# Choosing integration limits for the electron's field at the nucleus

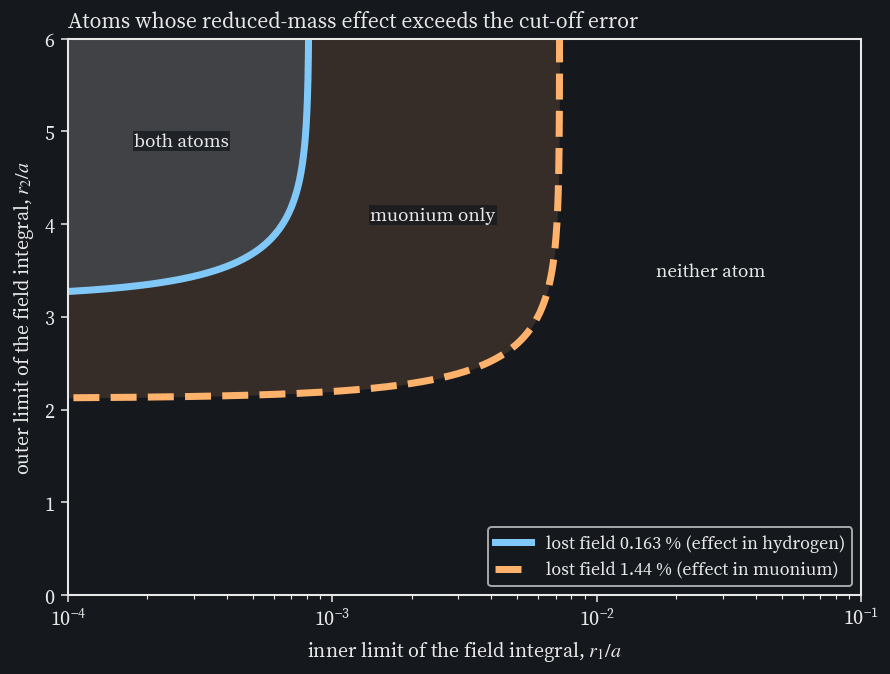

In the ground state of hydrogen, the spin of the electron produces a magnetic field at the proton. The same happens in muonium, where a positive muon takes the proton's place. The field can be found by adding up the contributions of the magnetization current in the electron cloud, layer by layer, from an inner radius $r_1$ to an outer radius $r_2$. Whatever lies outside these limits is lost. The length $a$ sets the size of the cloud, whose wavefunction falls as $e^{-r/a}$.

A nucleus of finite mass also lowers the field. The cloud is then slightly larger than around an infinitely heavy nucleus, and so thinner at its centre. The legend gives the size of this reduced-mass effect for each atom. Each curve joins the pairs of limits that lose exactly that much field.

## Question

Your program uses $r_1/a = 1\times10^{-3}$ and $r_2/a = 3$. You want to compare its field with the exact value for an infinitely heavy nucleus, and the cut-off loss must stay smaller than the reduced-mass effect. The present limits achieve this for muonium but not for hydrogen. Which new setting works for both atoms?

**A.** $r_1/a = 1\times10^{-3}$, $r_2/a = 5.5$

**B.** $r_1/a = 5\times10^{-4}$, $r_2/a = 4$

**C.** $r_1/a = 6\times10^{-4}$, $r_2/a = 3.5$

**D.** $r_1/a = 1\times10^{-4}$, $r_2/a = 3$

## Answer: B

Find $5\times10^{-4}$ on the horizontal axis and go up to the solid blue curve. The height at which you meet it is the smallest outer limit that hydrogen allows for this inner limit. Option B lies above it, in the region where both atoms pass.

The sum behind the curve is short. Currents within a radius $r$ produce the fraction $1-e^{-2r/a}$ of the field, so the total lost fraction is

$$
L = \left(1-e^{-2r_1/a}\right)+e^{-2r_2/a}\approx \frac{2r_1}{a}+e^{-2r_2/a}.
$$

The approximation holds for small $r_1/a$. For option B the two parts are 0.10% and 0.03%, together 0.13%, which is within hydrogen's allowance of 0.163%.

## Why the others fail

**A extends the wrong limit.** Start from the present setting and move straight up. You stay in the "muonium only" region all the way to the top of the frame, because the blue curve has turned vertical to the left of your path. The missing core alone costs 0.20% of the field, and no outer limit can restore it.

**D has the opposite fault.** Move left from the present setting at constant height. The blue curve flattens out above your path, so you never cross it. The missing tail beyond $3a$ costs 0.25%, already too much before the core is counted.

**C improves both limits, but not by enough.** Each of its values would be acceptable with a better partner: $r_1$ lies to the left of the blue curve's vertical part, and $r_2$ lies above its flat part. The point itself still falls outside, in the bend. The core takes 0.12% and the tail 0.09%, and the sum of 0.21% exceeds the allowance. The two limits draw on one budget, so they can't be approved separately.

## Setting the limits for another nucleus

Compare how far the two curves are apart in each direction. From muonium to hydrogen, the flat part rises by only about one unit of $r_2/a$, while the vertical part moves to an inner limit about nine times smaller. The tail fades exponentially, so a little more outer range removes most of its loss. The core loss shrinks only in proportion to $r_1$.

That proportionality comes from the cusp of the cloud at the nucleus. The current density follows the slope of the electron density, and in an exponential cloud this slope stays finite and nearly constant towards the centre. A thin layer there has a volume proportional to $r^2$, but its field at the centre carries a factor $1/r^2$. The two cancel, so layers of equal thickness contribute almost equally, however small they are. In a cloud with a rounded top, such as a Gaussian, the current would fade towards the centre and the core loss would fall as $r_1^2$.

This gives a rule for the inner limit. The reduced-mass effect is close to $3m_e/m_N$, where $m_e$ is the electron mass and $m_N$ the nuclear mass. With a perfect outer limit, the whole allowance can go to the core:

$$
\frac{2r_1}{a}<\frac{3m_e}{m_N}
\quad\Rightarrow\quad
\frac{r_1}{a}<\frac{3}{2}\,\frac{m_e}{m_N}.
$$

You can test the rule on the vertical parts of both curves, using mass ratios $m_N/m_e$ of 1836 and 207. For deuterium, with a ratio of about 3670, it gives $r_1/a<4.1\times10^{-4}$. Option B would therefore fail there, whatever its outer limit.

These limits guarantee only that the cut-off loss is the smaller of the two effects. Both lower the field, so a truncated result can mimic a finite nuclear mass. To measure the reduced-mass effect to a tenth of its size, allow $L$ only a tenth of the value in the legend. The curves assume a point nucleus and the leading-order, non-relativistic electron cloud, and they don't include errors from the grid between the limits.